\section*{Arrangement and question}

I have two transmons and one three-port circulator that routes port 1 to port 2, port 2 to port 3 and port 3 to port 1. Transmon 1 ends the stub at port 1, transmon 2 ends the stub at port 2, and a matched line leaves port 3. Radiation from transmon 1 therefore passes transmon 2 before it leaves, while radiation from transmon 2 leaves without meeting transmon 1. Separate control lines drive both transmons with the same amplitude and phase.

My question is one of response. I start from the stationary state of this arrangement, change one condition, and ask for the sign and size of the effect. The five changes are

\begin{enumerate}
\item a return path from transmon 2 to transmon 1 is opened;
\item the circulator is reversed;
\item the drive amplitude is doubled;
\item the transmons are detuned by equal and opposite amounts;
\item the transmons are detuned by the same amount.
\end{enumerate}

For each one I first reason from the mechanism and then calculate.

\section*{Model and conventions}

I keep two levels per transmon, $|g\rangle$ and $|e\rangle$, with $\sigma_j=|g\rangle\langle e|$ on transmon $j$. In $|eg\rangle$ the first letter belongs to transmon 1. I work in the frame of the drive, in the rotating-wave approximation, and let $H$ stand for the Hamiltonian divided by $\hbar$. The incoming line fields are broadband vacuum, the travel time is set to zero, and the phase collected between the transmons, reflections included, is a multiple of $2\pi$. The transmons have no other decay.

The forward channel couples to each transmon with energy decay rate $\gamma_R$. To describe a return path I allow a second one-way channel, with its own circulator, that runs from transmon 2 to transmon 1 and couples to each with rate $\gamma_L$. Its phase obeys the same condition.

The series rule for cascaded Markovian systems says that a system with jump operator $L_a$ feeding one with $L_b$ has the joint jump operator $L_a+L_b$ and the extra Hamiltonian $(L_b^\dagger L_a-L_a^\dagger L_b)/(2i)$. I apply it once with $L_a=\sqrt{\gamma_R}\,\sigma_1$, $L_b=\sqrt{\gamma_R}\,\sigma_2$, and once with the order of the transmons exchanged and $\gamma_L$ in place of $\gamma_R$. With
\begin{equation}
c=\sigma_1+\sigma_2,\qquad \Gamma=\gamma_R+\gamma_L,\qquad \Delta=\gamma_R-\gamma_L ,
\end{equation}
the result is
\begin{equation}
\dot\rho=-i[H,\rho]+\Gamma\left(c\rho c^\dagger-\tfrac12 c^\dagger c\,\rho-\tfrac12\rho\, c^\dagger c\right),
\end{equation}
\begin{equation}
H=\sum_{j}\nu_j\sigma_j^\dagger\sigma_j+\frac{\Omega}{2}\,(c+c^\dagger)-\frac{i\Delta}{2}\left(\sigma_2^\dagger\sigma_1-\sigma_1^\dagger\sigma_2\right).
\end{equation}
Here $\nu_j$ is the transmon frequency minus the drive frequency, and $\Omega>0$.

I check the one-way character at $\gamma_L=0$. Let $A$ act on transmon 1. In the Heisenberg equation for $A$, the exchange Hamiltonian gives
\begin{equation}
\frac{\gamma_R}{2}\left(\sigma_2^\dagger[\sigma_1,A]-[\sigma_1^\dagger,A]\sigma_2\right),
\end{equation}
and the cross terms of the dissipator give
\begin{equation}
\frac{\gamma_R}{2}\left(\sigma_2^\dagger[A,\sigma_1]+[\sigma_1^\dagger,A]\sigma_2\right).
\end{equation}
They cancel, so transmon 1 evolves as if transmon 2 were absent.

\section*{The state I start from}

I look for a state that emits nothing. With
\begin{equation}
|S\rangle=\frac{|eg\rangle-|ge\rangle}{\sqrt2},\qquad |T\rangle=\frac{|eg\rangle+|ge\rangle}{\sqrt2},
\end{equation}
the condition $c|\psi\rangle=0$ leaves the span of $|gg\rangle$ and $|S\rangle$. I allow opposite offsets $\nu_1=-\nu_2=\nu$ from the outset, because change 4 needs them. Then
\begin{equation}
H|gg\rangle=\frac{\Omega}{\sqrt2}|T\rangle,\qquad
H|S\rangle=\left(\nu-\frac{i\Delta}{2}\right)|T\rangle .
\end{equation}
Both vectors are sent to $|T\rangle$, so one superposition makes the two amplitudes cancel:
\begin{equation}
|D\rangle=\frac{|gg\rangle+a|S\rangle}{\sqrt{1+|a|^2}},\qquad
a=-\frac{\sqrt2\,\Omega}{2\nu-i\Delta}.
\end{equation}
It obeys $H|D\rangle=0$ and $c|D\rangle=0$, hence it is stationary, pure and dark. At $\nu=0$ this gives $a=-i\sqrt2\,\Omega/\Delta$ and $|a|=\sqrt2\,\Omega/|\Delta|$.

I also need to know that the transmons go there. Suppose $2\nu-i\Delta\neq0$ and a second stationary state exists. By the structure theorem for finite-dimensional Lindblad equations there is then a stationary state whose support $V$ is orthogonal to $|D\rangle$, and $V$ is mapped into itself by $c$ and by $H-\tfrac{i}{2}\Gamma c^\dagger c$. Since $c^3=0$, $V$ contains a nonzero vector killed by $c$. Orthogonality to $|D\rangle$ fixes it up to a factor as $|S\rangle-a^*|gg\rangle$. On this vector $H$ gives
\begin{equation}
(2\nu-i\Delta)\left(\frac12+\frac{\Omega^2}{4\nu^2+\Delta^2}\right)|T\rangle\neq0 ,
\end{equation}
so $V$ contains $|T\rangle$, and with it $c|T\rangle=\sqrt2|gg\rangle$. But $|gg\rangle$ overlaps with $|D\rangle$, a contradiction. The stationary state is unique, and in a finite-dimensional Lindblad equation a unique stationary state attracts every initial state.

My main observable is the singlet weight
\begin{equation}
P=\frac{|a|^2}{1+|a|^2}=\frac{2\Omega^2}{2\Omega^2+\Delta^2+4\nu^2}.
\end{equation}
In the dark state it equals the mean number of excitations. The odds $P/(1-P)$ equal $|a|^2$, which makes sizes easy to predict: I find the factor on $|a|^2$, and the odds change by that factor.

I take the forward rate of the original arrangement as the unit of rate, so $\gamma_R=1$ and $\gamma_L=0$ at the start. With the drive set to $\Omega=0.5$ and both transmons resonant, $|a|^2=0.500$ and $P=0.333$.

\section*{Change 1: a return path is opened}

\textbf{Reasoning.} A return path adds a decay channel, which suggests less excitation. That inference fails here, because the state is dark and $\Gamma$ drops out. What counts is the balance at $|T\rangle$. The drive feeds $|T\rangle$ from $|gg\rangle$ at a fixed amplitude, and the exchange term must cancel this from $|S\rangle$. The return path weakens the exchange from $\gamma_R$ to $\gamma_R-\gamma_L$, so more singlet is needed. I predict a rise for $0<\gamma_L<\gamma_R$, with the odds multiplied by $[\gamma_R/(\gamma_R-\gamma_L)]^2$.

\textbf{Calculation.} For an assumed return rate $\gamma_L=0.5$ the odds grow by the factor $4.00$, and
\begin{equation}
P:\quad 0.333\;\longrightarrow\;0.667.
\end{equation}
For a small opening the slope is
\begin{equation}
\left.\frac{\partial P}{\partial\gamma_L}\right|_{\gamma_L=0}=\frac{4\Omega^2\gamma_R}{(2\Omega^2+\gamma_R^2)^2},
\end{equation}
which is $0.444$ in my units and positive for every nonzero drive.

The end point $\gamma_L=\gamma_R$ needs separate care. As $\Delta\to0$ the stationary weight tends to 1. At $\Delta=0$ with resonant transmons, however, $H$ and $c$ are symmetric under exchange of the transmons. A start in $|gg\rangle$ then stays in the symmetric subspace, and the singlet weight is zero at all times. The two statements agree once I keep track of the order of limits. At a fixed time $\rho$ depends continuously on $\Delta$, so the weight reached from $|gg\rangle$ by that time tends to zero as $\Delta\to0$. The weight near 1 belongs to waiting first and closing the gap between the rates afterwards.

\section*{Change 2: the circulator is reversed}

\textbf{Reasoning.} Now transmon 2 is upstream. The upstream transmon responds to the drive as a lone transmon does. The downstream one must cancel the upstream field, so it carries the opposite mean dipole. Reversal exchanges the roles. I predict no change in $P$ and a change of sign in both mean dipoles, with their magnitudes kept.

\textbf{Calculation.} Reversal replaces $(\gamma_R,\gamma_L)=(1,0)$ by $(0,1)$, hence $\Delta\to-\Delta$ and $a\to-a$. The weight contains $\Delta^2$ and stays at $0.333$. From $|D\rangle$ at $\nu=0$,
\begin{equation}
\langle\sigma_1\rangle=-\langle\sigma_2\rangle=\frac{a}{\sqrt2\,(1+|a|^2)}=-\frac{i\,\Omega\Delta}{\Delta^2+2\Omega^2}.
\end{equation}
For transmon 1 this moves from $-0.333\,i$ to $+0.333\,i$. A measurement of populations misses the reversal, while the phase of one dipole reveals it.

\section*{Change 3: the drive is doubled}

\textbf{Reasoning.} The feed into $|T\rangle$ doubles and the exchange is unchanged, so $a$ doubles and the odds grow fourfold. The weight itself must grow by less than four, because the factor $1-P$ shrinks as $P$ rises.

\textbf{Calculation.} With $\Omega\to2\Omega$,
\begin{equation}
P:\quad 0.333\;\longrightarrow\;0.667,
\end{equation}
a factor of $2.00$. Since $a$ depends at resonance on $\Omega/\Delta$ alone, doubling the drive prepares the same state as halving $\Delta$ at the original drive.

\section*{Change 4: opposite detunings}

\textbf{Reasoning.} Opposite offsets convert $|S\rangle$ into $|T\rangle$ with the real amplitude $\nu$. The circulator supplies the imaginary amplitude $-i\Delta/2$. The two add in quadrature, so the total magnitude grows for either sign of $\nu$. Less singlet then suffices to cancel the drive. I predict a fall in $P$, even in $\nu$, and a state that remains pure and dark.

\textbf{Calculation.} The odds are divided by $1+4\nu^2/\Delta^2$. For $\nu=0.5$ this divisor is $2.00$, and
\begin{equation}
P:\quad 0.333\;\longrightarrow\;0.200.
\end{equation}
For small $\nu$ the fall is quadratic, so a small error in opposite tuning has no first-order effect on the weight.

\section*{Change 5: a common detuning}

\textbf{Reasoning.} Now $\nu_1=\nu_2=\nu_c$. This offset multiplies the $|S\rangle$ part of the state by a phase that grows in time and leaves $|gg\rangle$ alone. It does not feed $|T\rangle$ directly, so adjusting $a$ cannot compensate it. The balance is lost and I expect light at the output.

The sign and a first estimate of the size follow from weak drive, where each transmon is a linear dipole $s_j=\langle\sigma_j\rangle$. For $\gamma_L=0$ the stationary equations are
\begin{equation}
\left(\frac{\gamma_R}{2}+i\nu_c\right)s_1=-\frac{i\Omega}{2},\qquad
\left(\frac{\gamma_R}{2}+i\nu_c\right)s_2=-\frac{i\Omega}{2}-\gamma_R s_1 ,
\end{equation}
and their sum is
\begin{equation}
s_1+s_2=\frac{\Omega\,\nu_c}{(\gamma_R/2+i\nu_c)^2}\simeq\frac{4\Omega\,\nu_c}{\gamma_R^2}
\end{equation}
to first order in $\nu_c$. The output amplitude is proportional to $\langle c\rangle=s_1+s_2$. For small $|\nu_c|$ I predict a real part that is positive when the transmons lie above the drive frequency and negative when they lie below it.

\textbf{Calculation.} To include saturation I expand about $|D\rangle$ at $\nu=0$, with $V=\nu_c(\sigma_1^\dagger\sigma_1+\sigma_2^\dagger\sigma_2)$ as the perturbation. I write
\begin{equation}
\rho=|D\rangle\langle D|+|x\rangle\langle D|+|D\rangle\langle x|,\qquad \langle D|x\rangle=0,
\end{equation}
to first order. Because $H|D\rangle=0$ and $c|D\rangle=0$, the stationary condition reduces to
\begin{equation}
\left(H-\frac{i\Gamma}{2}c^\dagger c\right)|x\rangle=\left(\nu_cP-V\right)|D\rangle .
\end{equation}
The right side is orthogonal to $|D\rangle$, and $|D\rangle$ spans the kernel of both the operator on the left and its adjoint. A solution therefore exists. I need its $|T\rangle$ component $x_T$ alone. Projection on $\langle gg|$ gives
\begin{equation}
\frac{\Omega}{\sqrt2}\,x_T=\frac{\nu_cP}{\sqrt{1+|a|^2}} .
\end{equation}
Then $\langle c\rangle=\langle D|c|x\rangle=\sqrt2\,x_T/\sqrt{1+|a|^2}$, and with $1-P=1/(1+|a|^2)$,
\begin{equation}
\langle c\rangle=\frac{2\nu_c}{\Omega}P(1-P)=\frac{4\Omega\,\nu_c}{\Delta^2}(1-P)^2 .
\end{equation}
The weak-drive estimate had the right sign, and saturation reduces its size by $(1-P)^2$.

For $\nu_c=0.05$ the weak-drive estimate is $0.100$ and the first-order result with saturation is $0.0444$. Solving the full master equation numerically at this offset gives a real part of $0.0432$. The emitted photon rate is $\Gamma\langle c^\dagger c\rangle$, of which $\Gamma|\langle c\rangle|^2$ is coherent. In the same numerical solution the total is $2.75$ times the coherent part, so the output also contains fluctuations.

The full master equation is compared with the first-order result and the weak-drive estimate in the plot of the real part of $\langle c\rangle$ against $\nu_c$, at fixed $\Omega=0.5$, $\gamma_R=1$ and $\gamma_L=0$. Near $\nu_c=0$ the full curve follows the first-order line with saturation, while the weak-drive line is too steep. Farther out on either side, the full response is smaller in magnitude than both straight lines.

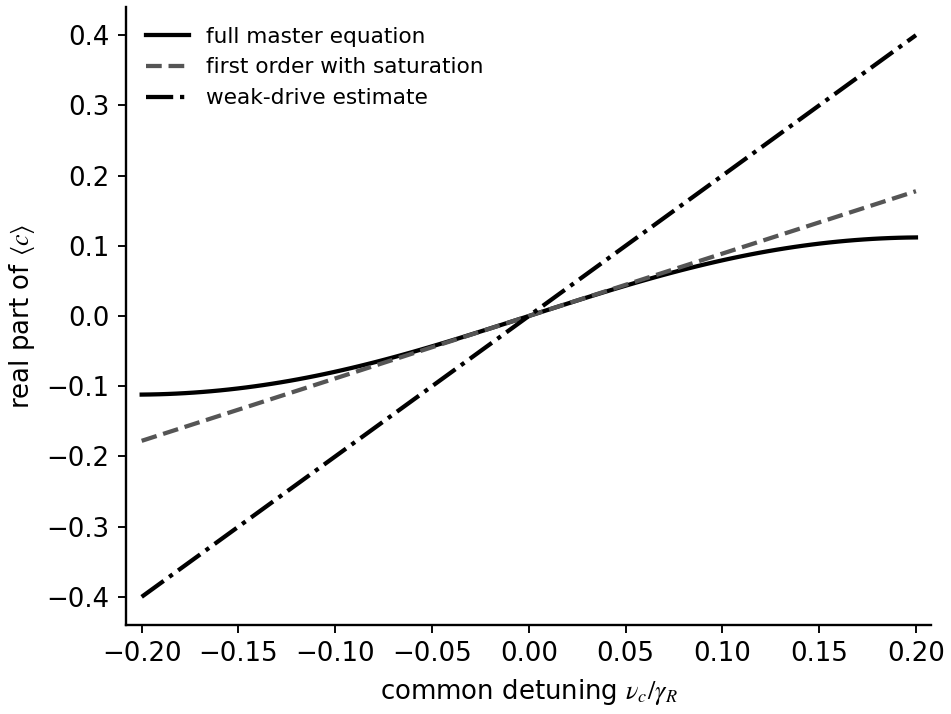

\section*{Responses side by side}

The rates are in units of the original forward rate, and each row changes one condition of the first.

\begin{center}
\begin{tabular}{lll}
Condition & Singlet weight $P$ & Output \\
\hline
original arrangement & 0.333 & dark \\
return path, $\gamma_L=0.5$ & 0.667 & dark \\
circulator reversed & 0.333 & dark, dipoles change sign \\
drive doubled & 0.667 & dark \\
opposite detunings, $\nu=0.5$ & 0.200 & dark \\
common detuning, $\nu_c=0.05$ & 0.328 & bright
\end{tabular}
\end{center}

The first four changes alter, at most, the amplitude needed for cancellation at $|T\rangle$. The common detuning removes the cancellation itself, and the output amplitude responds to it at first order.